# Reading the damping from a loss curve

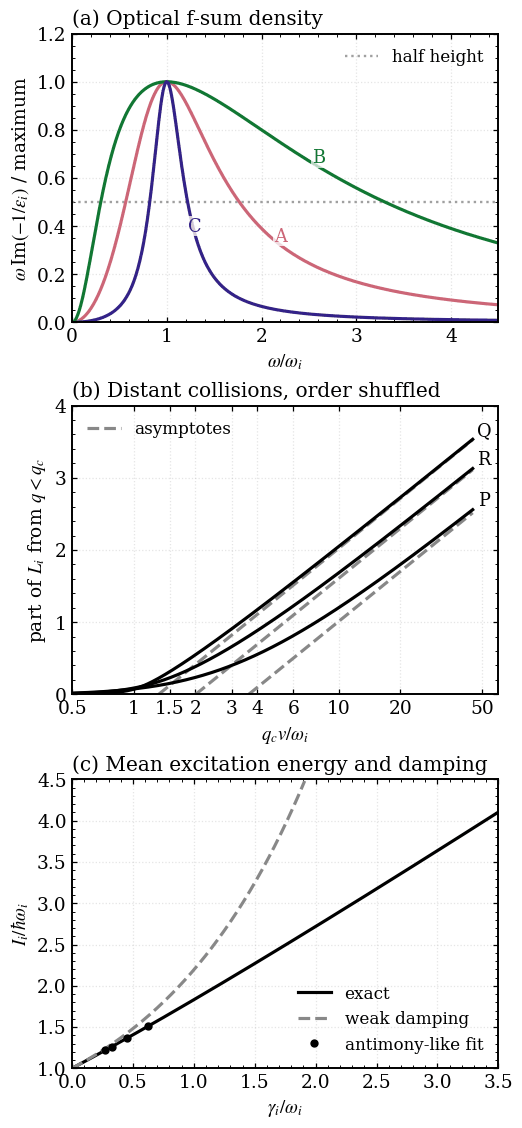

A fast ion of speed $v$ loses energy to the electrons around it. Model these electrons as one damped oscillator, with frequency $\omega_i$, damping rate $\gamma_i$ and dielectric function $\varepsilon_i$. Panel (a) shows how its absorption strength is spread over frequency $\omega$ for three dampings. All three curves peak at $\omega_i$, so the damping must be sought elsewhere in their shape.

Begin with curve P in panel (b), whose damping is not given. It shows the contribution to the stopping number $L_i$, a dimensionless measure of the energy loss, from collisions that transfer a wave number $q$ below a small cutoff $q_c$. In such distant collisions the medium responds as it does to light.

An ion can excite frequency $\omega$ only if $q>\omega/v$. That frequency therefore contributes

$$\int_{\omega/v}^{q_c}\frac{dq}{q}=\ln\frac{q_c v}{\omega}.$$

Once $q_cv$ exceeds nearly all the absorbed frequencies, averaging over the strength in panel (a) gives $\ln(\hbar q_c v/I_i)$. Here $I_i$ is the mean excitation energy, a logarithmic average. On the logarithmic axis this is a straight line, and it reaches zero where $q_cv/\omega_i=I_i/\hbar\omega_i$.

Follow the dashed line beside P down to the axis. It lands about two thirds of the way from the tick at 3 to the tick at 4, which on this scale means 3.6. The mean energy is thus 3.6 times $\hbar\omega_i$, although the absorption strength peaks at $\omega_i$ itself. The long high-frequency tail pulls the average up.

Now enter panel (c) at height 3.6. The solid curve gives $\gamma_i/\omega_i\approx3.0$. The dashed weak-damping formula, $I_i/\hbar\omega_i=e^{\pi\gamma_i/4\omega_i}$, would give only about 1.6.

Panel (a) can decide between them. Its curves fall to half height where

$$|\omega^2-\omega_i^2|=\gamma_i\,\omega.$$

Call the two solutions $\omega_-$ and $\omega_+$. Then $\omega_+^2-\omega_i^2=\gamma_i\omega_+$ and $\omega_i^2-\omega_-^2=\gamma_i\omega_-$. Adding these and dividing by $\omega_++\omega_-$ leaves

$$\omega_+-\omega_-=\gamma_i .$$

The full width at half height is the damping rate, exactly, however strong the damping. Measure the three widths along the dotted line: one of them matches 3.0, and none matches 1.6. The colour of the matching curve tells you which oscillator produced P.

The same route works for R. Read where its dashed line meets the axis, convert that number to a damping with the solid curve in (c), and you have predicted a width that you can check with a ruler in (a).